Permeance loss of a coated membrane with distributed pores: limits and scaling

1. Premises and notation

I consider parallel cylindrical pores, all of length L, with radii r distributed by number. A mean ⟨…⟩ gives each uncoated pore the same weight. The ALD film has one thickness h at every depth and in every pore. Each open pore then has radius r − h, and a pore with r ≤ h is closed. I write (a)₊ for a when a > 0 and for 0 otherwise.

The gas is ideal, at uniform temperature T. Molecules are points of mass m, they collide with the wall alone, and they leave it diffusely by the cosine law. The pores are long, r ≪ L. Permeance Π means molecules per membrane area, time and pressure difference. The retained fraction is f = Π(h)/Π(0).

2. Why the cube appears

Let the wall at axial position z emit like a gas of density n(z), with dn/dz = −a constant. A molecule crossing a section at angle θ to the axis last touched the wall an axial distance ρ cot θ upstream, where ρ is the transverse distance back to the wall. The uniform part of n carries no net flow. The gradient carries the rate

  Ṅ = a (v̄/4π) ∫dA ∫dφ ρ ∫₀^π cos²θ dθ,  v̄ = √(8kT/πm).

The angular integral is π/2. For one transverse direction I slice the circle into chords of length 2√(r² − y²). Integrating ρ along a chord gives 2(r² − y²), and summing the chords gives 8r³/3. All directions φ together give 16πr³/3. Hence

  Ṅ = (2π/3) r³ v̄ a.

In the long-pore limit a = Δp/(kTL). With ν pores per membrane area,

  Π(0) = 2πν⟨r³⟩v̄/(3LkT) = (4/3)(ν⟨r³⟩/L)√(2π/(mkT)).

Coating replaces r³ by (r − h)₊³ and leaves the other factors alone, so

  f = ⟨(r − h)₊³⟩/⟨r³⟩.  (A)

3. Dimensional analysis

For one pore, Ṅ/Δp has the dimension of r²/√(mkT). Without collisions between molecules the remaining groups are L/r and h/r, and the long-pore limit fixes the first dependence as r/L. So Π scales as L⁻¹, m⁻¹ᐟ² and T⁻¹ᐟ², while all three quantities cancel from f.

For the distribution I take a log-normal law with median r_m and logarithmic width s: r = r_m exp(st), t a standard normal variable. Two groups remain,

  x = h/r_m and s.

Multiplying h and r_m by the same number leaves f unchanged. A small median at fixed h is the large-x regime, and a large median is the small-x regime.

The moments are ⟨r^k⟩ = r_m^k exp(k²s²/2). Cutting the integrals at r = h gives

  f = Φ(d₃) − 3x e^(−5s²/2) Φ(d₂) + 3x² e^(−4s²) Φ(d₁) − x³ e^(−9s²/2) Φ(d₀),  (B)

with d_k = ks − (ln x)/s and Φ the standard normal cumulative distribution.

4. Thin film

I use (r − h)₊³ = (r − h)³ + (h − r)₊³. This gives, for any distribution with a finite third moment,

  f = 1 − 3h⟨r²⟩/⟨r³⟩ + 3h²⟨r⟩/⟨r³⟩ − h³/⟨r³⟩ + C,  (C)
  C = ⟨(h − r)₊³⟩/⟨r³⟩,  0 ≤ C ≤ h³/⟨r³⟩.

C repairs the negative cubes that the polynomial assigns to closed pores. The first loss is set by one radius,

  r₃₂ = ⟨r³⟩/⟨r²⟩,  f ≈ 1 − 3h/r₃₂.

The linear law reaches zero at h = r₃₂/3. Its quadratic correction equals the linear term in size at h = ⟨r²⟩/⟨r⟩. If I want the correction to stay below a fraction ε of the linear term, I need h < ε⟨r²⟩/⟨r⟩.

The same radius gives a bound at every thickness. I weight each pore by its original flow, so that f is the flow-weighted mean of (1 − h/r)₊³. This function is convex in 1/r, and the flow-weighted mean of 1/r is 1/r₃₂. Jensen's inequality then yields

  f ≥ (1 − h/r₃₂)₊³.  (D)

A membrane with equal pores of radius r₃₂ has the same initial slope and attains the bound. The gap opens at second order: it is 3h² times the flow-weighted variance of 1/r. For the log-normal law this is 3(h/r₃₂)²(e^(s²) − 1).

Log-normal membranes are compared with equal pores of the same r₃₂, which attain the bound (D), by plotting f against h/r₃₂ for the illustrative widths s = 0.1, 0.2 and 0.4. The curves start together, but at a given h/r₃₂ the wider distribution retains more of its permeance. On the logarithmic scale they separate most strongly as the equal pores approach closure.

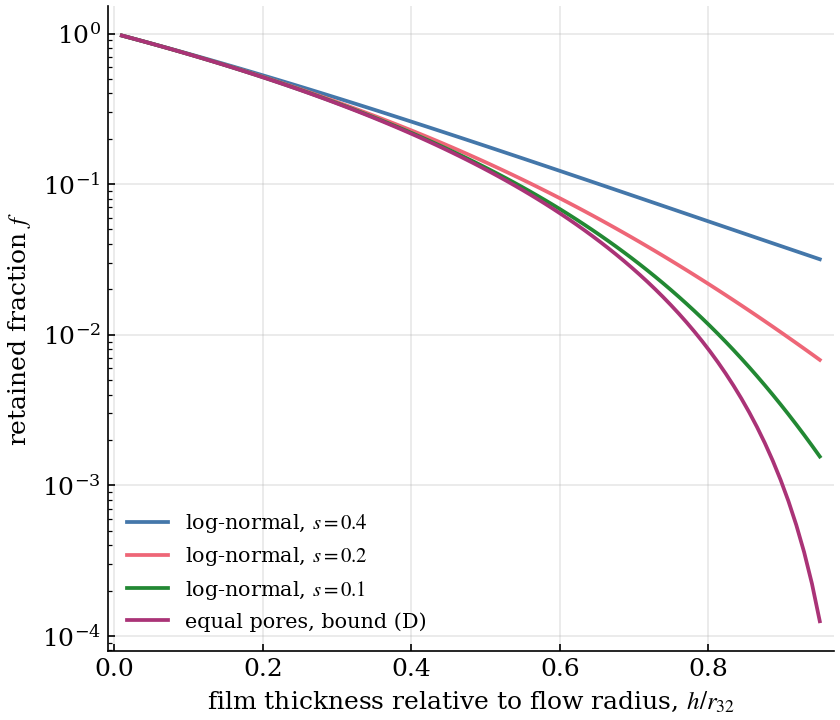

5. Narrow and wide distributions

Narrow, film below the median. Let r̄ be the mean radius, σ² the variance and u = h/r̄ < 1. I let σ/r̄ → 0 with a third central moment of higher order than σ²r̄, and with a closed-pore term C/(σ/r̄)² that vanishes. The numerator of (A) is then (r̄ − h)³ + 3(r̄ − h)σ², the denominator r̄³ + 3r̄σ², and

  f ≈ (1 − u)³ + 3(σ/r̄)² u(1 − u)(2 − u).

The correction is positive: at fixed mean radius, a small spread raises the retained fraction. The two terms of the numerator are equal at

  r̄ − h = √3 σ.

That is the crossover from a loss governed by the mean radius to one governed by the spread.

For the log-normal law at fixed median, expanding (B) in s at x < 1 gives

  f ≈ (1 − x)³ + (3/2)s² x(1 − x)(5 − 3x).  (E)

The closed-pore term is at most x³Φ((ln x)/s), which vanishes faster than any power of s.

Wide, at fixed median. When s → ∞ at fixed x, (C) gives

  1 − f ≈ 3x e^(−5s²/2) [1 − x e^(−3s²/2)].

The terms left out of 1 − f lie between 0 and x³e^(−9s²/2). Large pores carry the flow and a fixed film hardly narrows them: the loss tends to zero. The quadratic term overtakes the linear one unless x < e^(3s²/2), so the crossover width is s = √((2/3) ln x) for x > 1.

If I hold r₃₂ fixed instead, the crossover thickness becomes ⟨r²⟩/⟨r⟩ = r₃₂e^(−s²). The range of the linear law then shrinks as the distribution widens.

6. Film near the median radius

For s → 0 the power series (E) loses its order when 1 − x is comparable with s. I therefore set x = 1 + sz and hold z fixed. To leading order r − h = r_m s(t − z), and

  f ≈ s³G(z),
  G(z) = ∫_z^∞ (t − z)³φ(t) dt = (z² + 2)φ(z) − (z³ + 3z)Q(z),  (F)

where φ is the standard normal density and Q = 1 − Φ.

For z → −∞, G → −z³ − 3z. This reproduces (1 − x)³ + 3s²(1 − x), the form of (E) near x = 1. For z → +∞, G → 6φ(z)/z⁴. The layer has thickness of order s r_m and joins the open regime to the regime of few survivors.

At h = r_m half the pores are closed. Expanding exp(st) − 1 one order further gives

  f(x = 1) ≈ √(2/π) s³ [1 + (9/4)√(π/2) s].  (G)

The retained permeance therefore scales as the cube of the width, although half the pores remain open.

7. Thick film: the survivors

Let ℓ = ln x > 0 and write a surviving radius as r = h e^y. The numerator of (A) contains (e^y − 1)³ exp(−ℓy/s² − y²/2s²). For s²/ℓ and s²/ℓ² both small, the first exponential confines y to the scale s²/ℓ. With (e^y − 1)³ ≈ y³(1 + 3y/2) and exp(−y²/2s²) ≈ 1 − y²/2s², term-by-term integration gives

  f ≈ [6s⁷x³/(√(2π) ℓ⁴)] exp(−ℓ²/2s² − 9s²/2) [1 + s²(6/ℓ − 10/ℓ²)].  (H)

For ℓ < 5/3 the correction is negative. It reaches −1 at

  ℓ_c = −3s² + √(9s⁴ + 10s²),

provided this ℓ_c is below 5/3. I take h_c = r_m exp(ℓ_c) as the entry to the survivor regime.

The result depends on the upper tail. Suppose instead that the radii end at r_max, with number density P > 0 and slope P′ = dP/dr at that edge. With Δ = r_max − h → 0⁺,

  f ≈ [PΔ⁴/4 − P′Δ⁵/20]/⟨r³⟩.

The approach to closure is then a fourth power, and f = 0 for h ≥ r_max.

8. Pressure and length

Equation (A) is the limit r/λ → 0. I define the mean free path through the viscosity η, λ = (η/p)√(πkT/2m) = πηv̄/(4p), and the Knudsen number as Kn = λ/(2r).

At the opposite end, λ/r → 0, I take laminar isothermal flow with Maxwell's slip condition for diffuse reflection: the wall speed is λ times the wall shear rate. For a pressure gradient −B the axial speed at distance y from the axis is B(r² − y² + 2λr)/(4η), and the volume flow is

  (πBr⁴/8η)(1 + 4λ/r).

Since λp is constant along the pore, integrating the molecular flow lets me evaluate λ at the mean end pressure. With f₃ the fraction (A), f₄ = ⟨(r − h)₊⁴⟩/⟨r⁴⟩ and r₄₃ = ⟨r⁴⟩/⟨r³⟩, the high-pressure fraction is

  f ≈ f₄ + (4λ/r₄₃)(f₃ − f₄).

Thus the fourth moment replaces the third, and the first slip correction moves f back towards f₃.

Without slip, the viscous molecular flow of the uncoated membrane divided by its Knudsen flow is 3r₄₃p/(16ηv̄), p being the mean end pressure. The two limiting laws cross at

  p* = 16ηv̄/(3r₄₃), or r₄₃/λ = 64/(3π).

For equal pores, coating replaces r by r − h and raises p* by the factor 1/(1 − h/r).

Length enters f through the outer faces. If both are coated, the film adds at most 2h to the length of an open pore. Within the long-pore law this multiplies f by a factor between 1/(1 + 2h/L) and 1. Against the initial loss 3h/r₃₂, the largest such effect is smaller by 2r₃₂/(3L). The crossover would lie at L = 2r₃₂/3, outside the premise r ≪ L.

9. Numbers: argon through SiO₂-coated alumina channels

I use a model membrane. Its assumed parameters are r_m = 40 nm, s = 0.2, L = 50 μm, ν = 10⁹ cm⁻² and a growth per cycle of 0.1 nm. The argon has m = 39.95 amu, T = 400 K and an assumed viscosity of 2.9 × 10⁻⁵ Pa s. The end pressures are 500 Pa and 100 Pa.

At the higher pressure λ = 21.0 μm. For the radius r₄₃ = 46.0 nm this gives Kn = 228, so I use the Knudsen limit. The limiting laws cross at p* = 1.55 × 10⁶ Pa, far above the end pressures.

The uncoated permeance is 4.44 × 10⁻⁶ mol m⁻² s⁻¹ Pa⁻¹. The corresponding argon flux is 0.00178 mol m⁻² s⁻¹. After 100 cycles it is 8.32 × 10⁻⁴ mol m⁻² s⁻¹.

Here r₃₂ = 44.2 nm. The retained fraction from (B) and its lower bound (D) are:

cycles | h (nm) | f | bound
20 | 2 | 0.871 | 0.870
100 | 10 | 0.468 | 0.463
200 | 20 | 0.177 | 0.164
400 | 40 | 0.00980 | 8.62 × 10⁻⁴
600 | 60 | 1.63 × 10⁻⁴ | 0

Half the permeance is lost at h = 9.22 nm, or 92.2 cycles when I treat the cycle number as continuous.

The crossovers, in the same continuous measure, are:

marker | h (nm) | cycles
linear law reaches zero, r₃₂/3 | 14.7 | 147
spread takes over, r̄ − √3σ | 26.5 | 265
half the pores closed, r_m | 40 | 400
quadratic term equals linear term, ⟨r²⟩/⟨r⟩ | 42.5 | 425
survivor regime begins, h_c | 67.5 | 675

I check the regimes against the table. At 20 cycles the linear law gives 0.864, against 0.871. At 200 cycles the narrow-width law (E) gives 0.177, against 0.177. At 400 cycles the film equals the median radius, and (G) gives 0.00998, against 0.00980. The last row lies below h_c, so I do not apply (H) there.

At 100 cycles the viscous limit would retain f₄ = 0.382, less than the Knudsen value 0.468. Lengthening by the outer film changes f by a relative amount of at most 4.0 × 10⁻⁴.

Point molecules are a premise that nearly closed pores strain. I therefore ask how much (A) assigns to open pores with r − h below a chosen cutoff δ = 1 nm. Each adds less than δ³ to the cube, so together they contribute less than δ³/⟨r³⟩ = 1.3 × 10⁻⁵ to f. Relative to f this bound is 2.8 × 10⁻⁵ after 100 cycles and 0.080 after 600 cycles. Discarding all those pores therefore changes the model's permeance by no more than these fractions.